# Opposite effects of gap ripple on curtain flow

**Student:** Take a spatial atomic layer deposition head in which a curtain of inert gas separates two precursor zones by flowing through the gap between the head and a thin foil. Let the foil carry a ripple that leaves the mean gap unchanged. Why should the curtain flow change, when every narrow stretch is paired with a wide one?

**Lecturer:** Because the local flow depends on the cube of the gap, and the direction of the ripple decides how that cube is averaged. We shall show that, at a fixed pressure difference, the same ripple raises the flow if the gap varies across the width and lowers it if the gap varies along the flow.

## Geometry and premises

**Lecturer:** Let the head be the plane $z=0$ and the foil the surface $z=h$. We treat one side of the curtain, which covers the rectangle $0\le x\le L$, $0\le y\le W$. Gas enters at $x=0$ and leaves at $x=L$, so $L$ is the length along the flow and $W$ is the width. The gap is

$$h=h_0H,\qquad H=1+e\sin s,\qquad 0\le e<1. \tag{1}$$

Here $h_0$ is the mean gap, $e$ is the relative amplitude of the ripple and $s$ is its phase. The condition $e<1$ keeps the gap open everywhere.

**Student:** Does a ripple "across the width" mean that the crests lie across the width, or that the gap varies across it?

**Lecturer:** We name each case by the direction in which the gap varies. With wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and an arbitrary constant phase $\varphi$, the two cases are these:

- **Across the width**, marked $\perp$: $s=ky+\varphi$, and $W$ is a whole number of wavelengths. The crests are parallel to the flow.
- **Along the flow**, marked $\parallel$: $s=kx+\varphi$, and $L$ is a whole number of wavelengths. The gas crosses every crest.

Four premises apply to both cases.

1. The gas is a Newtonian continuum of constant density $\rho$ and viscosity $\mu$. It obeys the incompressible Navier–Stokes equations without body forces.
2. The gas neither slips along a wall nor passes through it. The head is at rest, the foil does not slide, and the shape of the foil is prescribed.
3. The pressure is $p_0+\Delta p$ along the whole inlet and $p_0$ along the whole outlet, with the same $\Delta p>0$ for the flat and the rippled foil. No net flux crosses the side edges $y=0$ and $y=W$.
4. The gap varies slowly and viscosity dominates inertia, in the sense of a limit that we shall define by scaling.

**Student:** A fluttering foil moves, and a moving wall displaces gas. What allows you to freeze it?

**Lecturer:** We model the flutter as a standing wave of angular frequency $\omega$, with the points of the foil moving in the $z$ direction:

$$h=h_0\,[1+e\cos(\omega t)\sin s].$$

The frozen instant is the turning point $t=0$. There the shape is that of equation (1), and the wall velocity $\partial h/\partial t=-h_0e\omega\sin(\omega t)\sin s$ vanishes at every point. The acceleration of the gas belongs to the inertial terms, which premise 4 covers.

## The thin-gap limit

**Student:** Then premise 4 needs a precise meaning. Slow compared with what?

**Lecturer:** Define a lateral length $\ell$, a speed $U$ and two pure numbers:

$$\ell=\frac1k,\qquad U=\frac{h_0^2\,\Delta p}{12\mu L},\qquad \delta=\frac{h_0}{\ell},\qquad R=\frac{\rho Uh_0^2}{\mu\ell}. \tag{2}$$

We take $L$ and $W$ to be at least $\ell$, and we take $\omega\ell/U\le1$, so that the flutter introduces no time scale shorter than $\ell/U$.

Let $(u,v,w)$ be the gas velocity. Measure $x$ and $y$ in units of $\ell$, $z$ in units of $h_0$, and time in units of $\ell/U$. Measure $u$ and $v$ in units of $U$, and $w$ in units of $\delta U$, which gives the three terms of the continuity equation the same scale. Measure $p-p_0$ in units of $\mu U\ell/h_0^2$.

Tildes mark scaled quantities, $D/Dt$ is the material derivative, and $\nabla=(\partial_x,\partial_y)$ is the lateral gradient throughout. Dividing the $x$ component of the momentum equation by $\mu U/h_0^2$ gives

$$R\,\frac{D\tilde u}{D\tilde t}=-\frac{\partial\tilde p}{\partial\tilde x}+\frac{\partial^2\tilde u}{\partial\tilde z^2}+\delta^2\,\tilde\nabla^2\tilde u,$$

and the $y$ component has the same form with $\tilde v$ and $\tilde y$. Dividing the $z$ component by $\mu U\ell/h_0^3$ gives

$$\delta^2R\,\frac{D\tilde w}{D\tilde t}=-\frac{\partial\tilde p}{\partial\tilde z}+\delta^2\,\frac{\partial^2\tilde w}{\partial\tilde z^2}+\delta^4\,\tilde\nabla^2\tilde w.$$

Premise 4 means that we keep the leading order as $\delta\to0$ and $R\to0$ at fixed $e$. This is the lubrication limit. In the original variables it reads

$$\frac{\partial p}{\partial z}=0,\qquad \mu\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial x},\qquad \mu\frac{\partial^2v}{\partial z^2}=\frac{\partial p}{\partial y}. \tag{3}$$

**Student:** Haven't you assumed a small ripple by doing that?

**Lecturer:** We have assumed a small slope. The largest slope of the foil is $eh_0k=e\delta$, which tends to zero with $\delta$ at any fixed $e<1$. No expansion in $e$ has been made, so the amplitude may be a large fraction of the gap if the wavelength is long enough.

## The cubic law and the pressure equation

**Student:** Equations (3) contain no cube. Where does it come from?

**Lecturer:** It comes from integrating over $z$. The first of equations (3) says that $p$ does not depend on $z$, so the right side of the second is constant across the gap. Integrate twice and fix the two constants by the no-slip conditions $u=0$ at $z=0$ and $z=h$:

$$u=-\frac{1}{2\mu}\frac{\partial p}{\partial x}\,z(h-z).$$

The same steps give $v$ with $\partial p/\partial y$ in place of $\partial p/\partial x$. Define the volume flux per unit width, $\mathbf q=(q_x,q_y)$, as the integral of $(u,v)$ across the gap. Since $\int_0^h z(h-z)\,dz=h^3/2-h^3/3=h^3/6$,

$$\mathbf q=-\frac{h^3}{12\mu}\,\nabla p. \tag{4}$$

Two powers of $h$ come from the mean speed at a given pressure gradient, and the third comes from the height of the cross-section.

**Student:** The pressure is still unknown. What determines it between the inlet and the outlet?

**Lecturer:** Conservation of volume determines it. Integrate $\partial_xu+\partial_yv+\partial_zw=0$ from $z=0$ to $z=h$. By the Leibniz rule,

$$\int_0^h\frac{\partial u}{\partial x}\,dz=\frac{\partial q_x}{\partial x}-u\big|_{z=h}\,\frac{\partial h}{\partial x},$$

and the last term vanishes because $u=0$ on the foil. The term in $v$ gives $\partial q_y/\partial y$ in the same way. The term in $w$ gives the difference between the normal velocities of the two walls, which is $\partial h/\partial t$. Hence $\partial h/\partial t+\nabla\cdot\mathbf q=0$. At the frozen instant the first term is zero, and equation (4) yields the Reynolds equation

$$\nabla\cdot\left(h^3\nabla p\right)=0. \tag{5}$$

Premise 3 supplies its boundary conditions: $p$ is prescribed at $x=0$ and $x=L$, and $\partial p/\partial y=0$ on the side edges. The curtain flow is

$$Q=\int_0^Wq_x\,dy.$$

It is the same at every $x$, because $dQ/dx=-\int_0^W\partial_yq_y\,dy$ and $q_y$ vanishes on both side edges.

**Student:** If you now guess a pressure that satisfies equation (5), how do I know that there is no second solution with a different flow?

**Lecturer:** Suppose there are two, and call their difference $\psi$. It satisfies equation (5), vanishes at the inlet and the outlet, and has zero normal derivative on the side edges. Multiply its equation by $\psi$, integrate over the rectangle and use the divergence theorem:

$$\iint h^3\,|\nabla\psi|^2\,dx\,dy=\oint\psi\,h^3\,\frac{\partial\psi}{\partial n}\,dl=0.$$

Here $n$ is the outward normal and $dl$ is the line element of the boundary. Since $h>0$, the gradient of $\psi$ vanishes everywhere. So $\psi$ is constant, and its value at the inlet makes it zero. The solution is unique.

For the flat foil, $h=h_0$, the linear pressure

$$p=p_0+\Delta p\left(1-\frac xL\right) \tag{6}$$

satisfies equation (5) and all the boundary conditions. It gives the reference flux and the reference flow

$$q_0=\frac{h_0^3\,\Delta p}{12\mu L}=Uh_0,\qquad Q_0=Wq_0. \tag{7}$$

Thus $U$ is the mean speed in the flat gap. We want the flow factor $F=Q/Q_0$ for each direction of the ripple.

## Ripple across the width

**Lecturer:** Let $h$ depend on $y$ and not on $x$, and try the linear pressure (6) again. The product $h^3\,\partial p/\partial x$ does not depend on $x$, and $\partial p/\partial y$ is zero. Both terms of equation (5) therefore vanish, and the boundary conditions hold.

**Student:** Surely gas drains sideways out of the narrow lanes into the wide ones, where it meets less resistance.

**Lecturer:** By equation (4), a sideways flux needs a sideways pressure gradient. Every lane starts at the same pressure, ends at the same pressure and has a constant gap along its length, so neighbouring lanes have equal pressures at each $x$. The uniqueness proof excludes any other pattern. The wide lanes carry more gas because they draw more from the inlet.

Each lane has the gradient $\partial p/\partial x=-\Delta p/L$, and the fluxes of the lanes add:

$$q_x=q_0H^3,\qquad F_\perp=\frac1W\int_0^WH^3\,dy. \tag{8}$$

Write the mean over one period as

$$\langle g\rangle=\frac1{2\pi}\int_0^{2\pi}g(s)\,ds.$$

A periodic function has the same integral over every interval one period long. Its mean over a whole number of periods is therefore $\langle g\rangle$, whatever the phase $\varphi$, and $F_\perp=\langle H^3\rangle$. Expand the cube:

$$H^3=1+3e\sin s+3e^2\sin^2s+e^3\sin^3s.$$

The odd powers of $\sin s$ change sign under $s\to s+\pi$, so their means vanish. From $\sin^2s=(1-\cos2s)/2$ we get $\langle\sin^2s\rangle=1/2$. Hence

$$\boxed{F_\perp=1+\frac32e^2.} \tag{9}$$

The binomial expansion has four terms and we kept them all, so equation (9) holds for every amplitude $0\le e<1$ under our premises.

## Ripple along the flow

**Student:** Turning the ripple through a right angle leaves the same gaps in the same proportions. Why shouldn't the answer be $\langle H^3\rangle$ again?

**Lecturer:** Try the linear pressure with $h=h(x)$. The left side of equation (5) becomes $-3h^2(dh/dx)\,\Delta p/L$, which is nonzero wherever the foil slopes. Volume would not be conserved, so the pressure has to take another form.

Look for a pressure that depends on $x$ and not on $y$. Then $q_y=0$, which satisfies the conditions on the side edges, and equation (5) says that $q_x$ is a constant, $q$. Equation (4) gives

$$\frac{dp}{dx}=-\frac{12\mu q}{h_0^3H^3}.$$

Now the same flux passes through every stretch of the channel, and the pressure drops of the stretches add. Integrating from inlet to outlet,

$$\Delta p=\frac{12\mu q}{h_0^3}\int_0^L\frac{dx}{H^3}.$$

With $q$ chosen to satisfy this relation, all the boundary conditions hold, so we have the unique solution. Using $Q=Wq$ and equation (7),

$$F_\parallel=\frac q{q_0}=\left[\frac1L\int_0^L\frac{dx}{H^3}\right]^{-1},\qquad -\frac{dp}{dx}=\frac{\Delta p}{L}\,\frac{F_\parallel}{H^3}. \tag{10}$$

Over whole periods this becomes $F_\parallel=1/\langle H^{-3}\rangle$.

**Student:** The inverse cube has no finite binomial expansion. How do you average it without assuming that $e$ is small?

**Lecturer:** Introduce a parameter $a>e$ and start with the first power:

$$J(a)=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{ds}{a+e\sin s}.$$

Substitute $\tau=\tan(s/2)$, for which $\sin s=2\tau/(1+\tau^2)$ and $ds=2\,d\tau/(1+\tau^2)$. The variable $\tau$ runs over the whole real line. Completing the square in the denominator gives

$$J(a)=\frac1\pi\int_{-\infty}^{\infty}\frac{d\tau}{a\tau^2+2e\tau+a}=\frac1\pi\int_{-\infty}^{\infty}\frac{d\tau}{a(\tau+e/a)^2+(a^2-e^2)/a}.$$

For positive $A$ and $B$, the arctangent integral is $\int_{-\infty}^{\infty}d\xi/(A\xi^2+B)=\pi/\sqrt{AB}$. Here $\xi=\tau+e/a$ and $AB=a^2-e^2$, so

$$J(a)=\frac1{\sqrt{a^2-e^2}}.$$

For $a>e$ the original integrand and its derivatives with respect to $a$ are continuous, so we may differentiate under the integral sign. Doing so twice gives

$$J''(a)=2\left\langle(a+e\sin s)^{-3}\right\rangle.$$

Differentiating the closed form gives $J'(a)=-a\,(a^2-e^2)^{-3/2}$, and then

$$J''(a)=-\frac1{(a^2-e^2)^{3/2}}+\frac{3a^2}{(a^2-e^2)^{5/2}}=\frac{2a^2+e^2}{(a^2-e^2)^{5/2}}.$$

Equate the two expressions and set $a=1$, which is allowed because $e<1$:

$$\langle H^{-3}\rangle=\frac{1+e^2/2}{(1-e^2)^{5/2}}.$$

Its reciprocal is the flow factor,

$$\boxed{F_\parallel=\frac{(1-e^2)^{5/2}}{1+e^2/2}.} \tag{11}$$

## Why the effects are opposite

**Lecturer:** For $0<e<1$, the numerator of equation (11) is below one and its denominator is above one. Together with equation (9), this gives

$$F_\parallel<1<F_\perp.$$

As $e$ grows, that numerator falls and that denominator rises, so $F_\parallel$ decreases steadily while $F_\perp$ increases. For small amplitude, multiplying the expansions $1-5e^2/2+\dots$ and $1-e^2/2+\dots$ gives $F_\parallel=1-3e^2+O(e^4)$. To order $e^2$, the loss in one direction is twice the gain in the other.

The two curves in the figure leave the flat-foil value $F=1$ with zero slope and then bend in opposite directions. They show equations (9) and (11) against the amplitude $e$, at the same mean gap and the same pressure difference. As $e\to1$ and the narrowest gap closes, $F_\perp$ approaches $5/2$ because the wide lanes stay open, whereas $F_\parallel$ falls to zero because all the gas must cross every constriction.

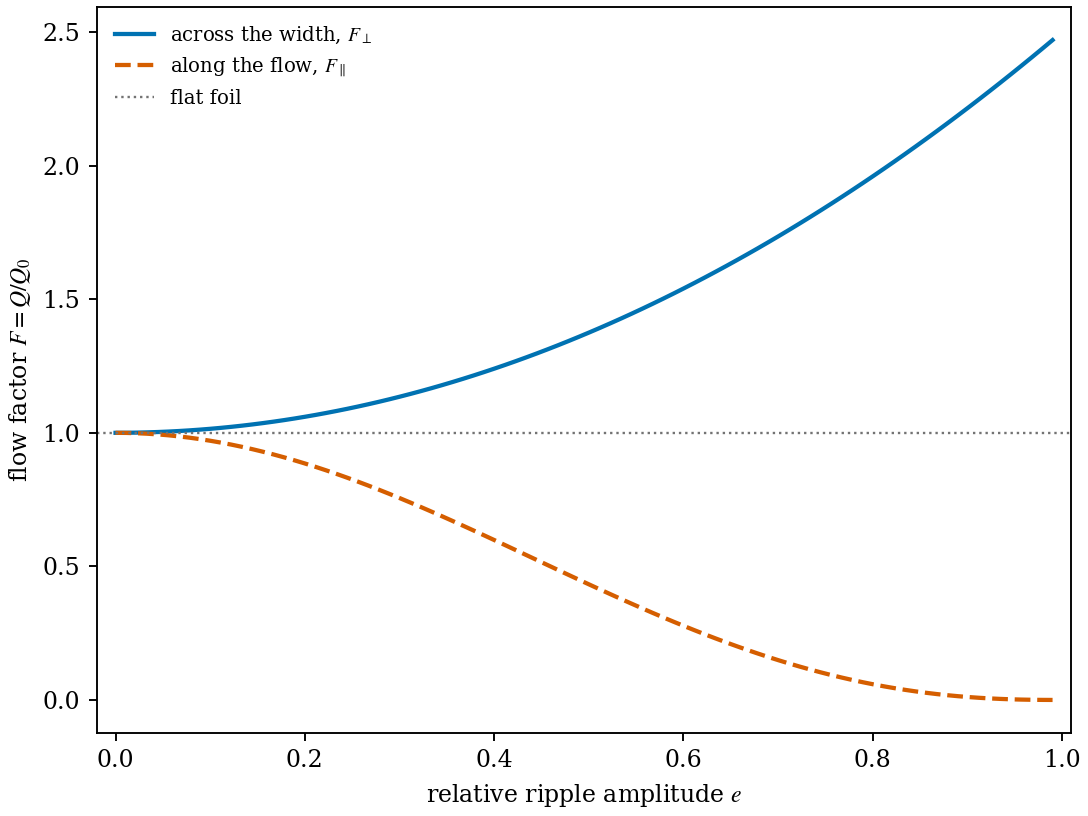

**Student:** Could the opposite signs be an accident of choosing a sine?

**Lecturer:** They follow for any smooth, slowly varying periodic profile with $H>0$ and $\langle H\rangle=1$, since equations (8) and (10) did not use the form of $H$. Take two identities, which you can verify by multiplying out:

$$H^3=1+3(H-1)+(H-1)^2(H+2),$$

$$H^{-3}=1-3(H-1)+\frac{(H-1)^2(3H^2+2H+1)}{H^3}.$$

The terms linear in $H-1$ average to zero, and that is the cancellation between wide and narrow stretches that you expected. The last term of each identity is positive wherever $H\ne1$. Both $\langle H^3\rangle$ and $\langle H^{-3}\rangle$ therefore exceed one unless the foil is flat. The first mean is $F_\perp$, whereas the second is the reciprocal of $F_\parallel$.

**Student:** And if the channel does not hold whole periods?

**Lecturer:** Then we use equations (8) and (10) with the actual limits, and either sign can reverse. If the length covers the half period $0\le s\le\pi$, then $H>1$ throughout its interior, and equation (10) gives $F_\parallel>1$. If the width covers the half period $\pi\le s\le2\pi$, then $H<1$ throughout its interior, and equation (8) gives $F_\perp<1$. Whole periods are thus a premise of both equation (9) and equation (11).

**Student:** Suppose the supply fixes the flow instead of the pressure difference. Does the ripple then have no effect?

**Lecturer:** It then changes the pressure difference. The flow is $Q=FWh_0^3\,\Delta p/(12\mu L)$, and $F$ does not depend on $\Delta p$. Driving the original flow $Q_0$ through the rippled gap therefore takes the pressure difference $\Delta p/F$.

**Student:** At fixed pressure, the ripple across the width gives more gas. Doesn't that make the curtain stronger everywhere?

**Lecturer:** The total rises, but equation (8) shows that the flux in the narrowest lane falls to $q_0(1-e)^3$. Since $H^{-3}\le(1-e)^{-3}$ at every point, averaging gives $F_\parallel>(1-e)^3$ for $0<e<1$. That lane therefore carries less gas per unit width than any part of the channel with the ripple along the flow.

We can also find how the flow is shared. On the wide half period $0\le s\le\pi$, the integrals of $\sin s$, $\sin^2s$ and $\sin^3s$ are $2$, $\pi/2$ and $4/3$. The share of the flow carried by the wide halves is then

$$S_\perp=\frac1{2\pi F_\perp}\int_0^\pi H^3\,ds=\frac12+\frac{3e+2e^3/3}{\pi\,(1+3e^2/2)}. \tag{12}$$

For the ripple along the flow, equation (10) puts the steepest pressure gradient at the narrowest section, where it is $F_\parallel/(1-e)^3$ times the flat-gap gradient. The same equation gives the share of the pressure drop that occurs in the narrow halves:

$$S_\parallel=\frac{F_\parallel}{2\pi}\int_\pi^{2\pi}\frac{ds}{H^3}. \tag{13}$$

## A fluttering foil at one instant

**Student:** How large are the two effects for a foil frozen at its turning point with $e$ = 0.6?

**Lecturer:** Take a model system in which all the other values are assumed. The mean gap is 0.1 mm, the length is 20 mm and the width is 100 mm. The ripple has a wavelength of 10 mm, so the length holds two periods and the width holds ten, and the flutter frequency $\omega/2\pi$ is 10 Hz. The gas has an assumed viscosity of 2 × 10⁻⁵ Pa s and an assumed density of 1 kg/m³, and the assumed pressure difference is 100 Pa.

The gap then ranges from 0.0400 mm to 0.160 mm. Equations (2) give $U$ = 0.208 m/s, $\delta$ = 0.0628 and $R$ = 0.0654. Both expansion parameters are below one tenth, and $\omega\ell/U$ = 0.480 is below one, as we required. In the lubrication limit, equations (7) to (11) give these values for the model:

| Quantity | Flat foil | Ripple across the width | Ripple along the flow |
|---|---|---|---|
| Flow factor $F$ | 1 | 1.54 | 0.278 |
| Curtain flow $Q$ (cm³/s) | 2.08 | 3.21 | 0.579 |
| Smallest flux per unit width, in units of $q_0$ | 1 | 0.0640 | 0.278 |
| Steepest pressure gradient, in units of $\Delta p/L$ | 1 | 1 | 4.34 |
| Pressure difference that would drive $Q_0$ (Pa) | 100 | 64.9 | 360 |

With the ripple across the width, equation (12) shows that the wide halves carry 90.2 % of the flow. With the ripple along the flow, numerical integration of equation (13) shows that the narrow halves take 94.0 % of the pressure drop.

**Student:** How much of the contrast comes from the dimensions and the gas that you assumed?

**Lecturer:** Those values set $Q_0$ and the expansion parameters, but they have cancelled from equations (9) and (11), which are functions of $e$ alone. At the same mean gap and the same pressure difference, this ripple raises the curtain flow by 54 % when it runs across the width and lowers it by 72.2 % when it runs along the flow. The two flows differ by a factor of 5.55.